# Bichromatic force in a two-level π-pulse model

Two counterpropagating trains of π pulses push a molecule by absorption from one train and stimulated emission into the other. This page states the force by a counting argument, solves a two-level model in closed form, and applies the solution to the deflection of a model SrOH beam.

## Beat trains as π pulses

Take a closed transition between $|g\rangle$ and $|e\rangle$ with angular frequency $\omega_0$ and population decay rate $\Gamma$. Two beams travel along $+z$ and $-z$. Each has two components, at $\omega_0+\delta$ and $\omega_0-\delta$, each of Rabi frequency $\Omega$. All wavenumbers are set equal to $k$. In the frame rotating at $\omega_0$ and in the rotating-wave approximation,

$$H=\frac{\hbar}{2}\left[\Omega_+(t)e^{ikz}+\Omega_-(t)e^{-ikz}\right]|e\rangle\langle g|+\text{h.c.},$$

$$\Omega_+=2\Omega\cos\delta t,\qquad \Omega_-=2\Omega\cos(\delta t-\chi/2).$$

Each intensity beats with period $T=\pi/\delta$. The beat phase $\chi$, between $0$ and $2\pi$, is the phase lag between the two intensity beats and is taken as constant along the molecule's path. The $-$ beats follow the $+$ beats after a time $fT$, where $f=\chi/2\pi$.

Let one beam act alone on a molecule at rest, without decay. The Hamiltonians at different times then commute, and one beat rotates the state through the pulse area

$$\theta=\int_{-T/2}^{T/2}2\Omega\cos\delta t\,dt=\frac{4\Omega}{\delta}.$$

For $\Omega=\pi\delta/4$ the area is $\pi$. Up to a sign that alternates from beat to beat, the propagator is

$$U_\pm=-i\left(e^{\pm ikz}|e\rangle\langle g|+e^{\mp ikz}|g\rangle\langle e|\right).$$

It swaps the two populations whatever the coherence between the levels. Since $e^{\pm ikz}$ shifts the momentum by $\pm\hbar k$, a pulse from the $\pm$ beam changes the mean momentum by $\pm\hbar k$ times the change in excited population.

The **π-pulse model** consists of three premises:

1. The overlapping cosine beats are replaced by instantaneous pulses $U_\pm$ at the beat maxima, so the beams act one at a time.
2. Between pulses the excited population decays at the rate $\Gamma$.
3. Spontaneous emission gives zero mean recoil.

## The general statement

A molecule follows one of two cycles:

- In the forward cycle it absorbs from the $+$ beam and emits into the $-$ beam. It gains $2\hbar k$ per period and is excited for the fraction $f$ of the time.
- In the reverse cycle it absorbs from the $-$ beam and emits into the $+$ beam. It loses $2\hbar k$ per period and is excited for the fraction $1-f$.

After a spontaneous decay, the pulse that would have stimulated emission is absorbed instead, so each decay switches the cycle. For $\Gamma T\ll1$ the switching rates are $\Gamma f$ out of the forward cycle and $\Gamma(1-f)$ out of the reverse one. Balancing the two flows gives the weights $1-f$ and $f$, and the mean force is

$$F\simeq\frac{2\hbar k}{T}(1-2f)=\frac{2\hbar k\delta}{\pi}\left(1-\frac{\chi}{\pi}\right).\tag{1}$$

At $\chi=\pi/2$ the weights are $3/4$ and $1/4$, and $F\simeq\hbar k\delta/\pi$. The decay rate cancels from the weights because both switching rates are proportional to it.

## Closed-form solution

One variable describes the model at any $\Gamma T$. Let $p_n$ be the excited population just before the $n$th $+$ pulse, and $q_n$ that just before the following $-$ pulse. The survival probabilities over the two dark intervals are

$$x=e^{-f\Gamma T},\qquad y=e^{-(1-f)\Gamma T}.$$

A swap followed by decay gives

$$q_n=x(1-p_n),\qquad p_{n+1}=y(1-q_n)=y(1-x)+xy\,p_n.$$

The two pulses change the population by $1-2p_n$ and $1-2q_n$, so the impulse in one period is

$$J_n=\hbar k\left[(1-2p_n)-(1-2q_n)\right]=2\hbar k\,(q_n-p_n).$$

The map contracts by $xy=e^{-\Gamma T}$ per period towards the fixed point

$$p=\frac{y(1-x)}{1-xy},\qquad q=\frac{x(1-y)}{1-xy}.$$

The stationary force, the impulse divided by $T$, is therefore

$$F=\frac{2\hbar k}{T}\,\frac{x-y}{1-xy}=\frac{2\hbar k\delta}{\pi}\,\frac{\sinh[(1-2f)\Gamma T/2]}{\sinh(\Gamma T/2)}.\tag{2}$$

A molecule that starts in $|g\rangle$ just before a $+$ pulse has $p_n=p\,[1-(xy)^n]$, counting from $n=0$. Inserting this in $J_n=2\hbar k[x-(1+x)p_n]$ and summing the geometric series over $N$ periods gives

$$J_{\rm tot}=NFT+2\hbar k\,(1+x)\,p\,\frac{1-(xy)^N}{1-xy}.\tag{3}$$

## Comparison with the general statement

As $\Gamma T\to0$, the population $p$ tends to $f$, the weight of the reverse cycle, and Eq. (2) becomes Eq. (1). At any $\Gamma T$ the force vanishes for $\chi=\pi$ and changes sign under $\chi\to2\pi-\chi$.

For $\chi=\pi/2$, the identity $\sinh2a=2\sinh a\cosh a$ reduces Eq. (2) to

$$\boxed{F=\frac{\hbar k\delta/\pi}{\cosh(\pi\Gamma/4\delta)}}\tag{4}$$

The leading relative correction to $\hbar k\delta/\pi$ is $-\pi^2\Gamma^2/32\delta^2$. The table also compares Eq. (4) with $\hbar k\Gamma/2$, the saturated radiation pressure of one monochromatic running wave on a two-level system.

| $\delta/\Gamma$ | $F/(\hbar k\delta/\pi)$ | $F/(\hbar k\Gamma/2)$ |
|---|---|---|
| 1 | 0.755 | 0.481 |
| 2 | 0.928 | 1.18 |
| 5 | 0.988 | 3.14 |
| 10 | 0.997 | 6.35 |

## Velocity range

Motion with velocity $v$ along $z$ changes the phases in $U_\pm$ and leaves the population swap intact. Equation (2) is thus independent of $v$, and the linewidth imposes no resonance condition on it.

A velocity scale enters through the pulse duration. Consider an isolated, decay-free rectangular pulse of area $\pi$ and assumed duration $T/4$, the longest that avoids overlap at $f=1/4$. Its Rabi frequency is $4\delta$ and its Doppler detuning is $\mp kv$. For either beam, Rabi's formula gives the transition probability

$$P=\frac{\sin^2\left(\frac{\pi}{2}\sqrt{1+u^2}\right)}{1+u^2},\qquad u=\frac{kv}{4\delta}.\tag{5}$$

This falls to $1/2$ at $|v|=$ 3.19 $\delta/k$. The velocity range over which a pulse inverts the molecule is of order $\delta/k$ and does not contain $\Gamma$.

To carry Eq. (5) into the stationary force, keep the pulses instantaneous but give each the transition probability $P$. Assume also that their optical phases are independent and uniformly distributed, so that the coherence terms average to zero. A pulse then changes an excited population $p$ by $P(1-2p)$. With $r=2P-1$ the fixed point obeys $q=x(P-rp)$ and $p=y(P-rq)$, whence

$$p=\frac{yP(1-rx)}{1-r^2xy},\qquad q=\frac{xP(1-ry)}{1-r^2xy}.$$

The impulse per period is $2\hbar kP(q-p)$, and the force is

$$F(v)=\frac{2\hbar k\delta}{\pi}\,\frac{P^2(x-y)}{1-r^2xy}.\tag{6}$$

For $u^2\ll1$ and $\Gamma T\ll1$ we have $1-P\simeq u^2$, and the denominator becomes $\Gamma T+4u^2$. The force then falls to half at

$$v_{1/2}\simeq\frac{2\sqrt{\pi\Gamma\delta}}{k}.\tag{7}$$

In this random-phase model, $\delta/k$ is the scale for a single pulse, while the stationary force has the narrower range (7) because pulse errors compete with the decays that set the cycle weights. That range still exceeds $\Gamma/2k$, the half-width for one weak monochromatic beam, by the factor $4\sqrt{\pi\delta/\Gamma}$.

The plot below compares $F(v)/F(0)$ from Eq. (6) with the single-pulse probability $P$ and with the Lorentzian of one weak monochromatic beam, for $\delta/\Gamma=$ 20 and $\chi=\pi/2$, on a logarithmic velocity axis. The stationary force falls to half at $kv/\delta=$ 0.782, close to the estimate 0.793 from Eq. (7). Its half-width lies between that of the Lorentzian, 0.025, and that of the single pulse, 3.19, in the same units.

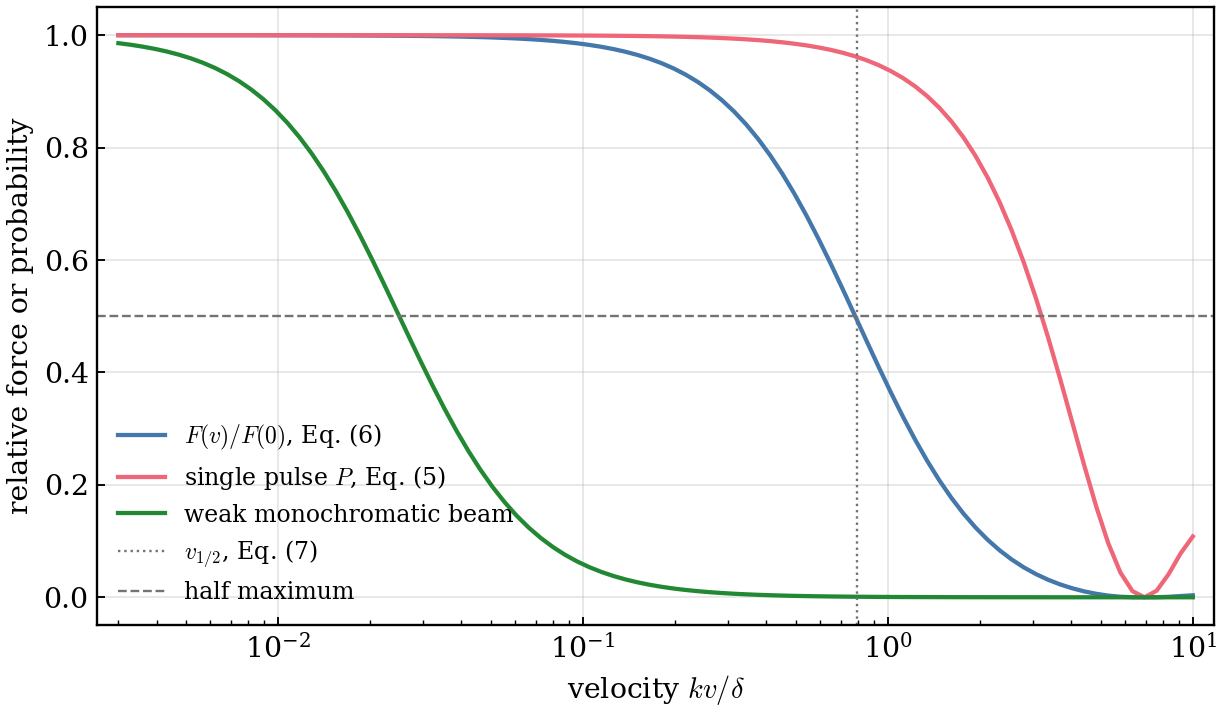

## Deflection of a model SrOH beam

Represent the A–X band by one closed two-level transition with an assumed wavelength of 690 nm and an assumed $\Gamma/2\pi$ of 7 MHz. The results below belong to this model molecule. Take a mass $M$ of 105 amu, $\delta/\Gamma=$ 20 and $\chi=\pi/2$.

| Quantity | Value |
|---|---|
| Detuning $\delta/2\pi$ | 140 MHz |
| Rabi frequency $\Omega/2\pi$ | 110 MHz |
| Period $T$ | 3.57 ns |
| Force, Eq. (4) | 2.69 × 10⁻¹⁹ N |
| $F/(\hbar k\Gamma/2)$ | 12.7 |
| $\Gamma/2k$ | 2.42 m/s |
| $\delta/k$ | 96.6 m/s |
| Half-width of $P$, Eq. (5) | 309 m/s |
| Half-width of $F(v)$, Eq. (6) | 75.5 m/s |
| The same from Eq. (7) | 76.6 m/s |

Consider molecules that enter in $|g\rangle$ with $v=0$ just before a $+$ pulse, cross the light at a forward speed of 200 m/s, and stay for $N=$ 1400 periods, a path of 1 mm. Equation (3) gives $J_{\rm tot}=$ 1405 $\hbar k$, of which 6.4 $\hbar k$ comes from the initial transient.

The transverse velocity gained is $J_{\rm tot}/M=$ 7.74 m/s, and the deflection angle is 0.0387 rad. At this final velocity Eq. (6) gives $F(v)/F(0)=$ 0.990, so the stationary force there is 1.0% below its value at rest.